# Lowest-Landau-level determinants as Vandermonde times Schur polynomials

## Problem

$N$ identical fermions are held in a rapidly rotating two-dimensional harmonic trap.

- **(a)** Find the orbitals of the lowest Landau level and their energies.
- **(b)** Show that each Slater determinant of these orbitals is the product of a Schur polynomial, the Vandermonde polynomial and a Gaussian.
- **(c)** Find its angular momentum and energy, and the condition under which the most compact determinant is the ground state.
- **(d)** Find the density and radius of the compact state.
- **(e)** Find its pair correlation function in the bulk.
- **(f)** Count the states of given excess angular momentum and locate their change of density.
- **(g)** Evaluate the results for a gas of $^6$Li.

## Premises and conventions

**Premise 1.** There are $N\ge2$ identical fermions of mass $M$, all in the same internal state, so the spatial wave function is antisymmetric. They move in the $xy$ plane and do not interact.

**Premise 2.** The trap is isotropic and harmonic, with angular frequency $\omega$. Energies refer to a frame that rotates anticlockwise about the trap centre with angular velocity $\Omega$, where $0<\Omega<\omega$. In this frame the one-particle Hamiltonian is

$$H_1=-\frac{\hbar^2}{2M}\nabla^2+\frac12M\omega^2r^2-\Omega J,\qquad J=-i\hbar\,(x\partial_y-y\partial_x).\tag{1}$$

**Coordinates.** A position is written $z=x+iy$, with $r=|z|$ and complex conjugate $\bar z$. The unit of length is

$$l=\sqrt{\frac{\hbar}{2M\omega}}.\tag{2}$$

The total angular momentum of the $N$ particles is written $\hbar L$.

**Partitions.** A partition $\lambda$ with at most $N$ parts is a list of integers $\lambda_1\ge\lambda_2\ge\dots\ge\lambda_N\ge0$. Its parts are the non-zero entries, and its size is $|\lambda|=\sum_j\lambda_j$. The list of zeros is written $\lambda=0$. The number of partitions of an integer $k$ with no limit on the number of parts is $p(k)$, with $p(0)=1$.

## (a) The orbitals

**Step 1. Ladder operators.** Put $\partial=\tfrac12(\partial_x-i\partial_y)$ and $\bar\partial=\tfrac12(\partial_x+i\partial_y)$. Then $\nabla^2=4\partial\bar\partial$ and $J=\hbar(z\partial-\bar z\bar\partial)$, and integration by parts shows that the adjoint of $\partial$ is $-\bar\partial$. Define

$$a=\sqrt2\Big(l\bar\partial+\frac{z}{4l}\Big),\qquad a^\dagger=\sqrt2\Big(-l\partial+\frac{\bar z}{4l}\Big),$$

$$b=\sqrt2\Big(l\partial+\frac{\bar z}{4l}\Big),\qquad b^\dagger=\sqrt2\Big(-l\bar\partial+\frac{z}{4l}\Big).$$

From $[\partial,z]=[\bar\partial,\bar z]=1$ and $[\partial,\bar z]=[\bar\partial,z]=0$ it follows that $[a,a^\dagger]=[b,b^\dagger]=1$, and that $a$ and $a^\dagger$ commute with $b$ and $b^\dagger$. Multiplying out gives

$$a^\dagger a=X-\frac12-\frac{J}{2\hbar},\qquad b^\dagger b=X-\frac12+\frac{J}{2\hbar},\qquad X=-2l^2\partial\bar\partial+\frac{|z|^2}{8l^2}.$$

By (2), $2\hbar\omega X$ equals the first two terms of (1). The sum of the two number operators is $2X-1$ and their difference is $b^\dagger b-a^\dagger a=J/\hbar$. Hence

$$H_1=\hbar\omega+\hbar(\omega+\Omega)\,a^\dagger a+\hbar(\omega-\Omega)\,b^\dagger b.\tag{3}$$

The two independent oscillators have quantum numbers $n_a,m=0,1,2,\dots$, the eigenvalues of $a^\dagger a$ and $b^\dagger b$. As $\Omega\to\omega$, the states with the same $n_a$ become degenerate. They form a Landau level, and $n_a=0$ is the lowest Landau level.

**Step 2. Wave functions of the lowest level.** Write a wave function as $f\,e^{-|z|^2/4l^2}$. The operator $a$ replaces $f$ by $\sqrt2\,l\,\bar\partial f$, so $n_a=0$ means that $f$ is analytic in $z$. On an analytic $f$, the operator $b$ acts as $\sqrt2\,l\,\partial$ and $b^\dagger$ multiplies by $z/(\sqrt2\,l)$. The state $m=0$ therefore has constant $f$, and $m$ applications of $b^\dagger$ give $f\propto z^m$.

In the overlap of two such functions the angular integral vanishes unless the powers agree. The substitution $u=r^2/2l^2$ turns the radial integral into Euler's integral for $m!$:

$$\int \bar z^{\,m}z^{m'}e^{-r^2/2l^2}\,d^2r=2\pi l^2\,(2l^2)^m\,m!\;\delta_{mm'}.$$

The orthonormal orbitals are thus

$$\phi_m(z)=\frac{z^m\,e^{-|z|^2/4l^2}}{\sqrt{2\pi l^2\,(2l^2)^m\,m!}}.\tag{4}$$

The orbital $\phi_m$ has angular momentum $\hbar m$ and energy $\hbar\omega+m\varepsilon$, where $\varepsilon=\hbar(\omega-\Omega)>0$. Its probability density is

$$|\phi_m|^2=\rho_0\,e^{-u}\frac{u^m}{m!},\qquad \rho_0=\frac1{2\pi l^2},\qquad u=\frac{r^2}{2l^2},\tag{5}$$

which is largest at $u=m$, that is, at $r=\sqrt{2m}\,l$.

## (b) Factorisation of the determinant

**Step 3. Labelling by partitions.** A determinant with two equal orbitals vanishes, so the occupied values of $m$ are distinct and can be ordered as $m_1>m_2>\dots>m_N\ge0$. Set

$$m_j=\lambda_j+N-j,\qquad j=1,\dots,N.\tag{6}$$

Then $\lambda_j-\lambda_{j+1}=m_j-m_{j+1}-1\ge0$ and $\lambda_N=m_N\ge0$, so $\lambda$ is a partition with at most $N$ parts. Conversely, each such partition gives a strictly decreasing list through (6). Determinants and partitions are therefore in one-to-one correspondence. The **compact state** is $\lambda=0$, in which the orbitals $m=0,\dots,N-1$ are filled.

**Step 4. Removing the Gaussian.** The normalised Slater determinant is $\Psi_\lambda=(N!)^{-1/2}\det[\phi_{m_j}(z_i)]$, with the particle index $i$ labelling rows and the orbital index $j$ labelling columns. The Gaussian in (4) is a common factor of each row, and the normalising constant is a common factor of each column. Taking both out gives

$$\Psi_\lambda=C_\lambda\,A_\lambda\,\exp\Big(-\sum_i\frac{|z_i|^2}{4l^2}\Big),\qquad A_\lambda=\det\big[z_i^{m_j}\big],\tag{7}$$

$$C_\lambda=\Big[N!\,\prod_{j=1}^N2\pi l^2\,(2l^2)^{m_j}\,m_j!\Big]^{-1/2}.$$

Each term of $A_\lambda$ contains one entry from each column. Hence $A_\lambda$ is a homogeneous polynomial of degree $\sum_jm_j$, and it changes sign when two variables are exchanged.

**Step 5. The Vandermonde factor.** If $z_i=z_k$, two rows coincide and $A_\lambda=0$. By the factor theorem, $z_i-z_k$ divides $A_\lambda$. These linear factors are irreducible and no two are proportional. Since polynomials in several variables factorise uniquely, $A_\lambda$ is divisible by their product,

$$V=\prod_{i<k}(z_i-z_k).$$

For $\lambda=0$ the degree of $A_0$ is $\sum_j(N-j)=N(N-1)/2$. This is also the degree of $V$, so the quotient is a constant. To fix it, compare the coefficients of $z_1^{N-1}z_2^{N-2}\cdots z_{N-1}$. In $A_0$ this monomial is the product of the diagonal entries and has coefficient $+1$. In $V$ it arises by taking the first variable from every bracket and again has coefficient $+1$. Therefore

$$A_0=\det\big[z_i^{N-j}\big]=V.\tag{8}$$

**Step 6. The Schur factor.** For general $\lambda$ the quotient

$$s_\lambda(z_1,\dots,z_N)=\frac{A_\lambda}{V}\tag{9}$$

is a polynomial by Step 5. It is symmetric, because numerator and denominator both change sign under an exchange. It is homogeneous of degree $\sum_jm_j-N(N-1)/2=|\lambda|$. Equation (9) is the definition of the Schur polynomial adopted here. Inserting it in (7) gives

$$\boxed{\Psi_\lambda=C_\lambda\;s_\lambda(z_1,\dots,z_N)\prod_{i<k}(z_i-z_k)\;\exp\Big(-\sum_i\frac{|z_i|^2}{4l^2}\Big).}\tag{10}$$

**Step 7. Carrying out the division.** Let $h_k$ be the sum of all monomials of degree $k$ in $z_1,\dots,z_N$, with $h_0=1$ and $h_k=0$ for $k<0$. Multiplying geometric series as formal power series in $t$ gives

$$\sum_{k\ge0}h_kt^k=\prod_{n=1}^N\frac1{1-z_nt}.$$

For each $i$, define numbers $B_{ik}$ as the coefficients of a polynomial of degree at most $N-1$:

$$\prod_{n\ne i}(1-z_nt)=\sum_{k=1}^NB_{ik}\,t^{N-k}.$$

The product of these two expressions is $1/(1-z_it)$, whose coefficient of $t^m$ is $z_i^m$. Comparing coefficients at $m=m_j$ and using (6) gives

$$z_i^{m_j}=\sum_{k=1}^NB_{ik}\,h_{m_j-N+k}=\sum_{k=1}^NB_{ik}\,h_{\lambda_j-j+k}.$$

This is a matrix product in which $B$ does not depend on $\lambda$, so $A_\lambda=\det B\,\det[h_{\lambda_j-j+k}]$. For $\lambda=0$ the second matrix has entries $h_{k-j}$. It is triangular with ones on the diagonal, so (8) gives $\det B=V$. The quotient (9) is therefore given by the Jacobi–Trudi formula,

$$s_\lambda=\det\big[h_{\lambda_j-j+k}\big]_{k,j=1}^N.\tag{11}$$

Its first cases are

$$s_{(1)}=\sum_iz_i,\qquad s_{(2)}=h_2,\qquad s_{(1,1)}=h_1^2-h_2=\sum_{i<k}z_iz_k,\qquad s_{(2,1)}=h_2h_1-h_3.$$

For $N=3$ and $\lambda=(2,1,0)$ the occupied orbitals are $m=4,2,0$. The determinant $A_\lambda$ is then (8) in the variables $z_i^2$, namely $\prod_{i<k}(z_i^2-z_k^2)$. Division by $V$ leaves $(z_1+z_2)(z_1+z_3)(z_2+z_3)$, which on expansion equals $h_2h_1-h_3$, as (11) requires.

## (c) Angular momentum and energy

**Step 8. Eigenvalues.** The Gaussian is invariant under rotations, and $A_\lambda$ contains no $\bar z_i$. The total angular momentum therefore acts on $A_\lambda$ as $\hbar\sum_iz_i\partial_i$. By Euler's theorem on homogeneous functions, its eigenvalue is $\hbar$ times the degree:

$$\boxed{L=\frac{N(N-1)}2+|\lambda|.}\tag{12}$$

The Vandermonde factor carries $L_0=N(N-1)/2$, and the Schur factor carries the excess $\Delta L=L-L_0=|\lambda|$. Adding the orbital energies gives

$$E_\lambda=N\hbar\omega+\varepsilon L=E_0+\varepsilon\,\Delta L,\qquad E_0=N\hbar\omega+\varepsilon L_0.\tag{13}$$

Since $|\lambda|>0$ for every $\lambda\ne0$, the compact state is the unique state of least angular momentum and least energy within the lowest Landau level.

**Step 9. Comparison with higher Landau levels.** By (3), the lowest orbital with $n_a\ge1$ has energy $\hbar\omega+\hbar(\omega+\Omega)$. The highest filled orbital of the compact state has energy $\hbar\omega+(N-1)\varepsilon$. Their difference is

$$G=\hbar(\omega+\Omega)-(N-1)\,\hbar(\omega-\Omega).\tag{14}$$

If $G>0$, the orbitals $\phi_0,\dots,\phi_{N-1}$ are the $N$ lowest of the whole spectrum, and the compact state is the non-degenerate ground state. Rearranging $G>0$ gives the condition for rapid rotation,

$$\frac\Omega\omega>1-\frac2N.\tag{15}$$

Suppose that (15) holds and that a determinant contains an orbital with $n_a\ge1$. That orbital lies at least $G$ above $\phi_{N-1}$, and the other $N-1$ particles have at least the energy of $\phi_0,\dots,\phi_{N-2}$. The total energy is then at least $E_0+G$. All eigenstates below $E_0+G$ are consequently combinations of the states (10).

## (d) Density of the compact state

**Step 10. The density matrix.** Let $c_m^\dagger$ create a fermion in $\phi_m$, with $\{c_m,c_n^\dagger\}=\delta_{mn}$ and $\{c_m,c_n\}=0$. The state $\Psi_\lambda$ is $c_{m_1}^\dagger\cdots c_{m_N}^\dagger$ applied to the vacuum. Annihilation operators of higher Landau levels give zero on it, so in normally ordered averages the field operator may be replaced by $\hat\psi(z)=\sum_m\phi_m(z)c_m$.

Let $f_m$ be 1 for a filled orbital and 0 for an empty one. Different occupation patterns are orthogonal, so $\langle c_m^\dagger c_n\rangle=f_m\delta_{mn}$. The one-particle density matrix and the density are then

$$K(z,z')=\langle\hat\psi^\dagger(z')\hat\psi(z)\rangle=\sum_mf_m\,\phi_m(z)\,\overline{\phi_m(z')},\qquad \rho(z)=K(z,z).\tag{16}$$

For the compact state, (5) gives

$$\rho(r)=\rho_0\,Q_N(u),\qquad Q_N(u)=e^{-u}\sum_{m=0}^{N-1}\frac{u^m}{m!}.\tag{17}$$

On differentiation the terms cancel in pairs and leave $Q_N'(u)=-e^{-u}u^{N-1}/(N-1)!$. The density thus falls monotonically from $\rho_0$ at the centre to zero at infinity. Integrating back from infinity gives $Q_N(u)=\Gamma(N,u)/(N-1)!$, where $\Gamma(N,u)=\int_u^\infty e^{-v}v^{N-1}\,dv$ is the upper incomplete gamma function.

**Step 11. Where the density falls.** For $0<u<N$, the deficit $1-Q_N$ is $e^{-u}$ times the terms of the exponential series with $m\ge N$. In each of them $u^m=N^m(u/N)^m\le N^m(u/N)^N$. For $u>N$, the same inequality holds for the terms with $m<N$, which make up $Q_N$. In either case, extending the sum to all $m$ enlarges it, and $\sum_mN^m/m!=e^N$. Hence

$$\left.\begin{aligned}1-Q_N(u)&\quad(u<N)\\ Q_N(u)&\quad(u>N)\end{aligned}\right\}\;\le\;e^{N-u}\Big(\frac uN\Big)^N.$$

Define $R$ as the radius at which $u=N$, so that $R^2=2Nl^2$, and put $\sigma=r/R$. Then $u=N\sigma^2$. With $\ln\sigma\le\sigma-1$, the logarithm of the right-hand side obeys

$$N\,(1-\sigma^2+2\ln\sigma)\le-N(1-\sigma)^2=-\frac{(r-R)^2}{2l^2}.$$

With the unit step function $\Theta$, the two cases combine, for $r\ne R$, into

$$\Big|\frac{\rho(r)}{\rho_0}-\Theta(R-r)\Big|\le\exp\Big[-\frac{(r-R)^2}{2l^2}\Big].\tag{18}$$

The departure from a sharp step is thus confined to a rim whose width is of order $l$, whatever the value of $N$. As $N\to\infty$ at fixed $r/R\ne1$, the right-hand side tends to zero. The compact state is therefore a uniform circular droplet with

$$\boxed{\rho_0=\frac1{2\pi l^2},\qquad R=\sqrt{2N}\,l.}\tag{19}$$

These values satisfy $\pi R^2\rho_0=N$. As a second check, (5) gives $\langle r^2\rangle=2l^2(m+1)$ in the orbital $\phi_m$. The average over the filled orbitals is $(N+1)l^2$, and its ratio to the value $R^2/2=Nl^2$ of a sharp disc tends to 1 as $N\to\infty$.

The density $\rho/\rho_0$ of the compact state, given by (17), is plotted against $r/l$ for $N=$ 10, 50 and 100, with the radius $R=\sqrt{2N}\,l$ of each droplet marked. Each curve stays at the bulk value $\rho_0$ in the interior and falls through about half of it at $r=R$. Adding particles moves the rim outwards but leaves its width, a few times $l$, almost unchanged.

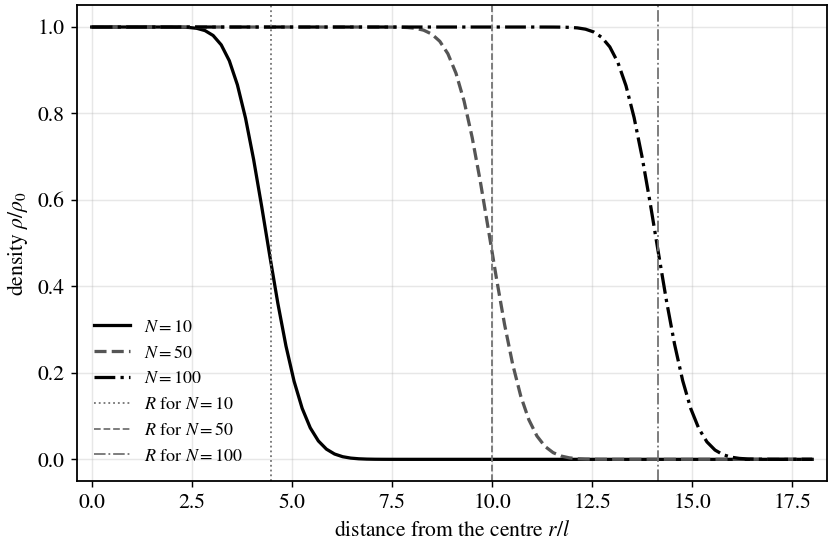

## (e) Pair correlation

**Step 12. The pair density.** In the average of two creation and two annihilation operators, the two particles removed must be put back into the same two orbitals. This can be done in the same order or in exchanged order, and anticommutation gives the second way a minus sign:

$$\langle c_m^\dagger c_n^\dagger c_{n'}c_{m'}\rangle=f_mf_n\,(\delta_{mm'}\delta_{nn'}-\delta_{mn'}\delta_{nm'}).$$

Multiplying by the four orbitals and summing gives the pair density

$$\rho_2(z,z')=\langle\hat\psi^\dagger(z)\hat\psi^\dagger(z')\hat\psi(z')\hat\psi(z)\rangle=\rho(z)\rho(z')-|K(z,z')|^2.$$

The pair correlation function is defined as $\rho_2$ divided by the two densities:

$$g(z,z')=1-\frac{|K(z,z')|^2}{\rho(z)\rho(z')}.\tag{20}$$

**Step 13. Summing the series.** Put $w=z/(\sqrt2\,l)$ and $w'=z'/(\sqrt2\,l)$. For the compact state, (4) and (16) give

$$\frac{K(z,z')}{\rho_0}=e^{-(|w|^2+|w'|^2)/2}\sum_{m=0}^{N-1}\frac{(w\bar w')^m}{m!}=\kappa-T.\tag{21}$$

Here $\kappa$ is the same expression summed over all $m\ge0$, and $T$ is its tail $m\ge N$. The full series is $e^{w\bar w'}$, so with the separation $d=|z-z'|$,

$$|\kappa|^2=e^{-|w|^2-|w'|^2+2\operatorname{Re}(w\bar w')}=e^{-|w-w'|^2}=e^{-d^2/2l^2}.$$

**Step 14. Bounding the tail.** Let both points lie at least a distance $D>0$ inside the radius $R$, and put $\eta=e^{-D^2/2l^2}$. Write $Q$ and $Q'$ for the values of $Q_N$ at the two points. By (18), $1-Q\le\eta$ and $1-Q'\le\eta$, and therefore $1-QQ'\le2\eta$.

The Cauchy–Schwarz inequality, applied to the tail and to the finite sum separately, gives

$$|T|\le\sqrt{(1-Q)(1-Q')}\le\eta,\qquad|\kappa-T|^2\le QQ'\le1.$$

By (20), $1-g=|\kappa-T|^2/QQ'$, which lies between 0 and 1. Subtracting $|\kappa|^2$ and splitting the difference into two terms gives

$$(1-g)-|\kappa|^2=(1-g)(1-QQ')+\big(|\kappa-T|^2-|\kappa|^2\big).$$

The first term is at most $2\eta$. The modulus of the second is at most $|T|\,(|\kappa-T|+|\kappa|)\le2\eta$. Hence

$$\Big|g(z,z')-\big(1-e^{-d^2/2l^2}\big)\Big|\le4\,e^{-D^2/2l^2}.\tag{22}$$

The bulk is the limit $D/l\to\infty$, reached for instance by letting $N\to\infty$ at fixed positions. There $g$ becomes a function of the separation:

$$\boxed{g(d)=1-e^{-d^2/2l^2}.}\tag{23}$$

At small separation $g\simeq d^2/2l^2$, in agreement with the simple zero of the Vandermonde factor in (10). The value $\tfrac12$ is reached at $d_{1/2}=\sqrt{2\ln2}\,l$. The change in particle number around a given fermion is

$$\rho_0\int_0^\infty\big[g(s)-1\big]\,2\pi s\,ds=-2\pi l^2\rho_0=-1,$$

so the exchange hole contains one missing particle.

## (f) Edge states

**Step 15. Counting.** The determinants $\Psi_\lambda$ are orthonormal, and they span the antisymmetric $N$-particle states of the lowest Landau level because the $\phi_m$ span that level. By (12), the number of independent states with excess $\Delta L$ is the number $p_N(\Delta L)$ of partitions of $\Delta L$ with at most $N$ parts.

Each part is at least 1, so a partition of $\Delta L$ has at most $\Delta L$ parts. For $\Delta L\le N$ the limit on the number of parts excludes nothing:

$$\boxed{p_N(\Delta L)=p(\Delta L)\qquad\text{for }0\le\Delta L\le N.}\tag{24}$$

At $\Delta L=N+1$ one partition is excluded, the one made of $N+1$ ones, and the count is $p(N+1)-1$. The range in (24) therefore cannot be extended.

To compute the counts, put $\nu_k=\lambda_k-\lambda_{k+1}$ for $k=1,\dots,N$, with $\lambda_{N+1}=0$. The $\nu_k$ range independently over the non-negative integers. Since $\lambda_j=\sum_{k\ge j}\nu_k$, the size is $|\lambda|=\sum_kk\nu_k$. Summing over each $\nu_k$ gives a geometric series:

$$\sum_{\Delta L\ge0}p_N(\Delta L)\,q^{\Delta L}=\prod_{k=1}^N\frac1{1-q^k},\qquad|q|<1.\tag{25}$$

By (13) the excitation energy is $\sum_k\nu_k\,k\varepsilon$. The spectrum within the lowest Landau level is thus that of $N$ independent bosonic modes with quanta $k\varepsilon$ and occupation numbers $\nu_k$.

**Step 16. Location of the change in density.** Let $1\le\Delta L<N$. Since $\lambda_j=0$ for $j>\Delta L$, the orbitals with $m<N-\Delta L$ stay filled. Since $\lambda_1\le\Delta L$, the orbitals with $m\ge N+\Delta L$ stay empty. Each occupation in between changes by at most 1. By (5) and (16), the density of $\Psi_\lambda$ differs from that of the compact state by an amount $\delta\rho$ with

$$|\delta\rho(r)|\le\rho_0\big[Q_{N+\Delta L}(u)-Q_{N-\Delta L}(u)\big].$$

The bracket is at most $1-Q_{N-\Delta L}$ and also at most $Q_{N+\Delta L}$. Apply (18) with the particle numbers $N\mp\Delta L$, whose radii are $R_\mp=\sqrt{2(N\mp\Delta L)}\,l$. This gives $|\delta\rho|\le\rho_0e^{-(R_--r)^2/2l^2}$ for $r<R_-$, and $|\delta\rho|\le\rho_0e^{-(r-R_+)^2/2l^2}$ for $r>R_+$.

On either side of the ring $R_-\le r\le R_+$, the change is thus bounded by a Gaussian of width $l$ in the distance from the ring. Because $(R_++R_-)^2\ge R_+^2+R_-^2=4Nl^2$, the width of the ring obeys

$$R_+-R_-=\frac{4l^2\,\Delta L}{R_++R_-}\le\frac{2l\,\Delta L}{\sqrt N}.\tag{26}$$

Relative to $R$, the width is at most $\sqrt2\,\Delta L/N$. For $\Delta L\ll N$ the $p(\Delta L)$ states are therefore edge states: they alter the rim of the droplet and leave its interior unchanged within the bounds above.

The count (24) extends beyond this regime of localisation. At $\Delta L=N$ it includes $\lambda=(1,\dots,1)$, which raises every $m_j$ by one and has $s_\lambda=z_1z_2\cdots z_N$. In that state $\phi_0$ is empty, so the density vanishes at the centre.

**Range of validity.** Under Premises 1 and 2, the factorisation (10), the angular momentum (12) and the bounds (18) and (22) hold for every $N\ge2$. The compact state is the ground state when (15) holds. The number $p(\Delta L)$ is then the full degeneracy of the level $E_0+\varepsilon\Delta L$, higher Landau levels included, provided that $\Delta L\le N$ and $\varepsilon\Delta L<G$.

## (g) Numerical illustration: a rotating $^6$Li gas

Take $N=$ 50 atoms of $^6$Li, of mass 6.015 amu, as the non-interacting planar fermions of Premise 1. The trap frequency is $\omega/2\pi=$ 500 Hz, and the rotation rate is $\Omega/\omega=$ 0.97.

**Ground state.** Condition (15) requires $\Omega/\omega>$ 0.96, which is met. The ground state is therefore the compact state, with $L_0=$ 1225. The spacing of the orbitals is $\varepsilon/2\pi\hbar=$ 15 Hz, and (14) gives $G/2\pi\hbar=$ 250 Hz.

**Droplet.** Equation (2) gives $l=$ 1.30 µm. By (19), the bulk density is $\rho_0=$ 9.47 × 10⁶ cm$^{-2}$ and the radius is $R=$ 13.0 µm. The table gives the profile (17) across the rim and compares its departure from a sharp step with the bound (18).

| Position | $r$ (µm) | $\rho/\rho_0$ | Departure from the step | Bound (18) |
|---|---|---|---|---|
| $R-2l$ | 10.4 | 0.9981 | 0.0019 | 0.135 |
| $R-l$ | 11.7 | 0.9180 | 0.0820 | 0.607 |
| $R$ | 13.0 | 0.4812 | – | – |
| $R+l$ | 14.3 | 0.0751 | 0.0751 | 0.607 |
| $R+2l$ | 15.6 | 0.0026 | 0.0026 | 0.135 |

**Pair correlation.** The exchange hole has half-depth radius $d_{1/2}=$ 1.53 µm. Take two points a distance $d=l$ apart on the circle $r=R-4l$. The finite sum (21), inserted in (20), gives $g=$ 0.3935, and the bulk formula (23) gives 0.3935. Their difference lies within the bound (22), which is 0.0013 for $D=4l$.

**Edge spectrum.** The ratio $G/\varepsilon$ is 16.7. The levels up to $\Delta L=$ 16 thus lie below $E_0+G$ and also satisfy $\Delta L\le N$, so their degeneracies are $p(\Delta L)$. Expanding (25) gives the first five:

| $\Delta L$ | $(E_\lambda-E_0)/2\pi\hbar$ (Hz) | Number of states |
|---|---|---|
| 1 | 15 | 1 |
| 2 | 30 | 2 |
| 3 | 45 | 3 |
| 4 | 60 | 5 |
| 5 | 75 | 7 |

At $\Delta L=4$ the states are (10) with $\lambda=(4)$, $(3,1)$, $(2,2)$, $(2,1,1)$ and $(1,1,1,1)$, each with $L=$ 1229. Their density changes obey the Gaussian bounds of Step 16, of width $l$, at radii below $R_-=$ 12.43 µm and above $R_+=$ 13.47 µm. These two radii differ by 1.04 µm, within the bound of 1.47 µm set by (26).